# Separating local and global threshold variance with matched pairs: what do 60 dies tell me?

## Question

I have the threshold voltages of the two nanosheet pull-down transistors of one SRAM cell on each of 60 different dies. For a statistical device model I need to split their spread into a global part, shared by both transistors of a pair, and a local part that belongs to each transistor.

Why should half the variance of the left–right difference give the local variance, and the left–right covariance the global one? What is the error bar on that covariance? For planning, take the assumed model values $\sigma_G$ = 10 mV and $\sigma_{\rm local}$ = 20 mV. I would like to see two independent derivations, so that I can tell which assumptions matter.

## Answer

### Model and result

Write the thresholds of pair $i$, with $i=1,\dots,n$ and $n\ge2$, as

$$X_i=\mu_X+G_i+L_i,\qquad Y_i=\mu_Y+G_i+L_i'.$$

The means $\mu_X$ and $\mu_Y$ are unknown constants. The global part $G_i$ stands for whatever shifts both thresholds equally, such as a die-wide offset in sheet thickness or gate length. The local parts $L_i$ and $L_i'$ each act on one transistor. The premises are:

1. Within a pair, $G_i$, $L_i$ and $L_i'$ are mutually independent and have zero mean.
2. Their variances are $g=\sigma_G^2>0$ for the global part and the same $\ell=\sigma_{\rm local}^2>0$ for each local part.
3. Different pairs are independent and identically distributed.
4. Where stated, all three parts are Gaussian.

Abbreviate $v=g+\ell$ and $\nu=n-1$, and let $x_i=X_i-\mu_X$ and $y_i=Y_i-\mu_Y$. An overbar denotes a sample mean, $E$ an expectation and a hat an estimate. With $\Delta_i=X_i-Y_i$, define

$$\hat g=\frac1\nu\sum_i(X_i-\bar X)(Y_i-\bar Y),\qquad \hat\ell=\frac1{2\nu}\sum_i(\Delta_i-\bar\Delta)^2. \tag{1}$$

The constants $\mu_X$ and $\mu_Y$ cancel from both expressions, so a fixed left–right offset affects neither estimate.

Each route below shows that

$$\tfrac12\operatorname{Var}(X-Y)=\sigma_{\rm local}^2,\qquad \operatorname{Cov}(X,Y)=\sigma_G^2, \tag{2}$$

that the estimates (1) are unbiased, and that for Gaussian pairs

$$\boxed{\operatorname{Var}\hat g=\frac{(\sigma_G^2+\sigma_{\rm local}^2)^2+\sigma_G^4}{n-1}} \tag{3}$$

### Route 1: expand the moments and count indices

This route uses premises 1–3 and a finite $E[G^4]$. Premise 4 enters in its last step.

**One pair.** The global part cancels from the difference $x-y=L-L'$. Products of different parts have zero expectation, so

$$E[(x-y)^2]=E[L^2]+E[L'^2]=2\ell,$$

$$E[xy]=E[G^2]+E[GL']+E[LG]+E[LL']=g.$$

These are the two statements (2). The same expansion gives $E[x^2]=E[y^2]=v$.

**The estimate as a bilinear form.** Introduce the centring matrix $H_{ij}=\delta_{ij}-1/n$, which subtracts the sample mean. Then

$$\hat g=\frac1\nu\sum_{i,j}H_{ij}\,x_iy_j.$$

The matrix is symmetric. Its $n$ diagonal entries equal $\nu/n$ and its $n\nu$ other entries equal $-1/n$, so

$$\sum_iH_{ii}=\nu,\qquad \sum_{i,j}H_{ij}^2=\frac{\nu^2}{n}+\frac{\nu}{n}=\nu,\qquad \sum_iH_{ii}^2=\frac{\nu^2}{n}. \tag{4}$$

Independence of the pairs gives $E[x_iy_j]=g\,\delta_{ij}$, and the first sum in (4) then gives $E[\hat g]=g$. Replacing both $x$ and $y$ by $(x-y)/\sqrt2$ turns $\hat g$ into $\hat\ell$, and the same step gives $E[\hat\ell]=\ell$.

**The fourth moment.** The square of $\hat g$ contains the products $x_iy_jx_ky_m$. If some index value occurs just once, its factor is independent of the other three and has zero mean, so the expectation vanishes. There remain three ways of matching the indices two by two, and the case in which all four coincide:

$$E[x_iy_jx_ky_m]=g^2\delta_{ij}\delta_{km}+v^2\delta_{ik}\delta_{jm}+g^2\delta_{im}\delta_{jk}+K\,\delta_{ijkm}. \tag{5}$$

Here $\delta_{ijkm}$ is 1 when all four indices are equal and 0 otherwise. In that case the left side is $E[x^2y^2]$, which fixes

$$K=E[x^2y^2]-v^2-2g^2.$$

To evaluate it, hold $G$ fixed. Then $x$ and $y$ are independent, each with mean square $G^2+\ell$. Averaging over $G$ gives

$$E[x^2y^2]=E[(G^2+\ell)^2]=E[G^4]+2g\ell+\ell^2.$$

Subtracting $v^2+2g^2=3g^2+2g\ell+\ell^2$ leaves

$$K=E[G^4]-3g^2,$$

the fourth cumulant of the global part.

**The sum.** Multiply (5) by $H_{ij}H_{km}/\nu^2$ and sum over all indices. By (4), the first term contributes $g^2\nu^2$ to the numerator, the second $v^2\nu$, the third $g^2\nu$ and the last $K\nu^2/n$:

$$E[\hat g^2]=g^2+\frac{v^2+g^2}{\nu}+\frac Kn.$$

Subtracting $(E[\hat g])^2=g^2$ gives

$$\operatorname{Var}\hat g=\frac{v^2+g^2}{n-1}+\frac Kn. \tag{6}$$

A Gaussian $G$ has $E[G^4]=3g^2$. Then $K=0$, and (6) becomes (3).

### Route 2: diagonalise and find the distribution

This route uses premises 1–4 from the start and takes no result from Route 1.

**Sum and difference modes.** Make the orthogonal change of variables

$$s_i=\frac{x_i+y_i}{\sqrt2}=\sqrt2\,G_i+\frac{L_i+L_i'}{\sqrt2},\qquad d_i=\frac{x_i-y_i}{\sqrt2}=\frac{L_i-L_i'}{\sqrt2}.$$

The joint density of the local parts is proportional to $\exp[-(L^2+L'^2)/2\ell]$, which an orthogonal transformation leaves unchanged. Hence $(L\pm L')/\sqrt2$ are independent Gaussians of variance $\ell$, both independent of $G$. It follows that $s$ and $d$ are independent Gaussians with variances

$$\lambda_+=2g+\ell,\qquad \lambda_-=\ell.$$

Since $x-y=\sqrt2\,d$, half the difference variance is $\lambda_-=\ell$. Since $xy=(s^2-d^2)/2$, the covariance is $(\lambda_+-\lambda_-)/2=g$. This proves (2).

The same algebra applied to deviations from the sample means turns (1) into

$$\hat g=\frac1{2\nu}\Big[\sum_i(s_i-\bar s)^2-\sum_i(d_i-\bar d)^2\Big],\qquad \hat\ell=\frac1\nu\sum_i(d_i-\bar d)^2.$$

**Removing the sample means.** Now transform across the dies, with an orthogonal $n\times n$ matrix whose last row is $(1,\dots,1)/\sqrt n$. It maps $(s_1,\dots,s_n)$ to a vector $(\tilde s_1,\dots,\tilde s_n)$ of the same length, with last component $\sqrt n\,\bar s$. Therefore

$$\sum_i(s_i-\bar s)^2=\sum_is_i^2-n\bar s^2=\sum_{a=1}^{\nu}\tilde s_a^{\,2}.$$

By premise 3 the joint Gaussian density of the $s_i$ is isotropic, so the $\tilde s_a$ are again independent Gaussians of variance $\lambda_+$. The sum is thus $\lambda_+U_+$, where $U_+$ is a sum of $\nu$ squared independent standard normal variables: a chi-square variable with $\nu$ degrees of freedom. The difference mode likewise gives $\lambda_-U_-$, with $U_-$ independent of $U_+$. Thus

$$\hat g=\frac{\lambda_+U_+-\lambda_-U_-}{2\nu},\qquad \hat\ell=\frac{\lambda_-U_-}{\nu}. \tag{7}$$

**The generating function.** For a standard normal $z$ and $t<1/2$,

$$E[e^{tz^2}]=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-(1-2t)z^2/2}\,dz=(1-2t)^{-1/2}.$$

Generating functions of independent terms multiply, so $E[e^{tU_\pm}]=(1-2t)^{-\nu/2}$. For $-\nu/\lambda_-<t<\nu/\lambda_+$, equation (7) then gives

$$\ln E[e^{t\hat g}]=-\frac\nu2\left[\ln\Big(1-\frac{\lambda_+t}{\nu}\Big)+\ln\Big(1+\frac{\lambda_-t}{\nu}\Big)\right].$$

Its expansion about $t=0$ is

$$\ln E[e^{t\hat g}]=\frac{\lambda_+-\lambda_-}{2}\,t+\frac{\lambda_+^2+\lambda_-^2}{2\nu}\,\frac{t^2}{2}+O(t^3).$$

The coefficient of $t$ is the mean, which equals $g$. The coefficient of $t^2/2$ is the variance:

$$\operatorname{Var}\hat g=\frac{(2g+\ell)^2+\ell^2}{2\nu}=\frac{2g^2+2g\ell+\ell^2}{\nu}=\frac{(g+\ell)^2+g^2}{n-1}.$$

This is (3). Expanding $\ln E[e^{t\hat\ell}]=-(\nu/2)\ln(1-2\ell t/\nu)$ in the same way gives

$$E[\hat\ell]=\ell,\qquad \operatorname{Var}\hat\ell=\frac{2\ell^2}{n-1}. \tag{8}$$

### What each route assumes

**Both assume uncorrelated local parts.** If $L$ and $L'$ have correlation coefficient $r$ while remaining independent of $G$, then $E[LL']=r\ell$, and (2) becomes

$$\tfrac12\operatorname{Var}(X-Y)=(1-r)\ell,\qquad \operatorname{Cov}(X,Y)=g+r\ell.$$

A positive correlation between the two neighbours therefore moves the variance $r\ell$ from the local estimate to the global one.

**Both assume independent pairs.** Route 1 uses this to factorise the expectation in (5), and Route 2 to obtain an isotropic density across the dies. A shift common to all the sampled dies drops out with the sample means, so it contributes nothing to $\hat g$.

**Route 1 assumes no particular distribution.** Its proof of (2) uses vanishing covariances between the three parts. Its proof of (6) uses their independence and a finite $E[G^4]$. The local parts may have any distributions with finite variance, and (3) holds if and only if $K=0$. For example, two equally likely die populations at $G=\pm\sigma_G$ have $K=-2g^2$, which lowers the variance of $\hat g$ by $2g^2/n$.

Route 1 also extends to unequal local variances $\ell_1$ and $\ell_2$. Half the difference variance becomes $(\ell_1+\ell_2)/2$, the covariance stays $g$, and $v^2$ in (5) and (6) is replaced by $(g+\ell_1)(g+\ell_2)$.

**Route 2 assumes Gaussian parts and equal local variances.** The Gaussian form makes the transformed variables independent and their sums of squares chi-square distributed. Unequal local variances would give $\operatorname{Cov}(s,d)=(\ell_1-\ell_2)/2$, so the two modes would no longer be independent. From these stronger premises Route 2 obtains the whole distribution (7).

### The model with 60 pairs

With Gaussian parts and the assumed standard deviations, (3) and (8) give:

| Estimate | Mean (mV²) | Standard error (mV²) | Relative standard error |
|---|---|---|---|
| Local variance $\hat\ell$ | 400 | 73.6 | 18.4 % |
| Global variance $\hat g$ | 100 | 66.4 | 66.4 % |

The global variance has the larger relative error. The local parts drop out of the mean of $\hat g$ but remain in its variance, so its relative standard error $\varepsilon$ obeys

$$\varepsilon^2=\frac{(1+\ell/g)^2+1}{n-1}.$$

Solving for $n$, a target of $\varepsilon$ = 20 % requires 651 independent pairs in this model.

A constant factor of 3.6 separates the relative standard errors of $\hat g$ and $\hat\ell$, plotted against $n$ for Gaussian parts with $\sigma_G$ = 10 mV and $\sigma_{\rm local}$ = 20 mV, because both fall as $1/\sqrt{n-1}$. The local estimate reaches the 20 % target at 51 pairs, so the 60 dies already suffice for it, while the global estimate is still uncertain by 66 %.

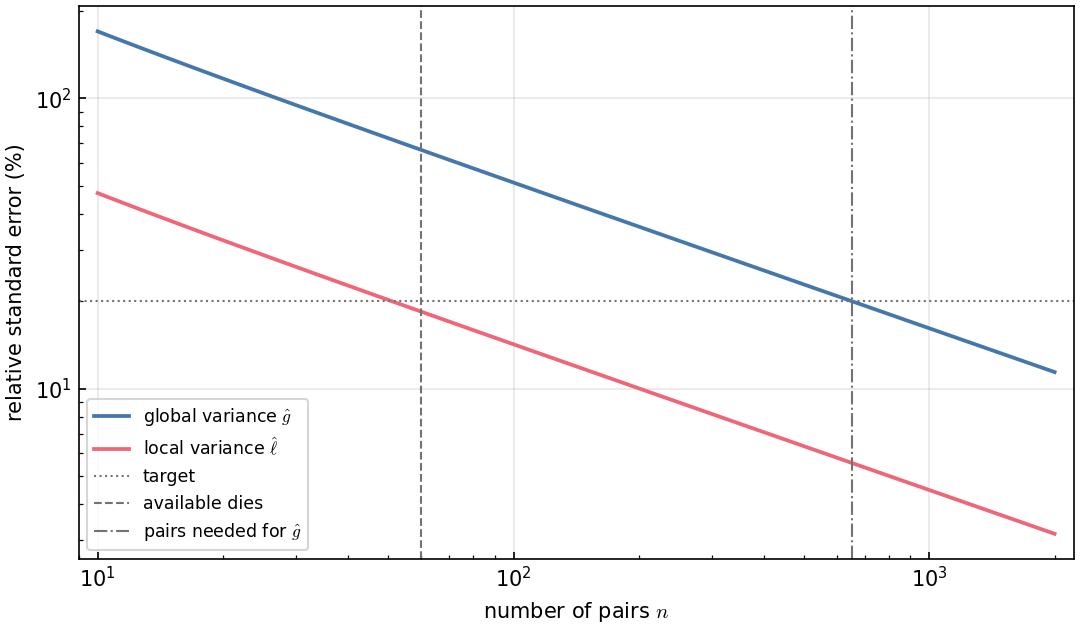

Equation (7) also gives the probability of a negative covariance estimate. The event $\hat g<0$ is the event

$$\frac{U_+}{U_++U_-}<w_0,\qquad w_0=\frac{\lambda_-}{\lambda_++\lambda_-}=\frac{\ell}{2(g+\ell)}.$$

For independent chi-square variables with $\nu$ degrees of freedom each, the ratio on the left follows the beta distribution with both parameters equal to $\nu/2$. With $B$ denoting Euler's beta function,

$$P(\hat g<0)=\frac1{B(\nu/2,\nu/2)}\int_0^{w_0}[w(1-w)]^{\nu/2-1}\,dw.$$

Here $w_0$ = 0.400, so a sample of 60 pairs returns a negative $\hat g$ with probability 6.1 %, although the model's global variance is 100 mV².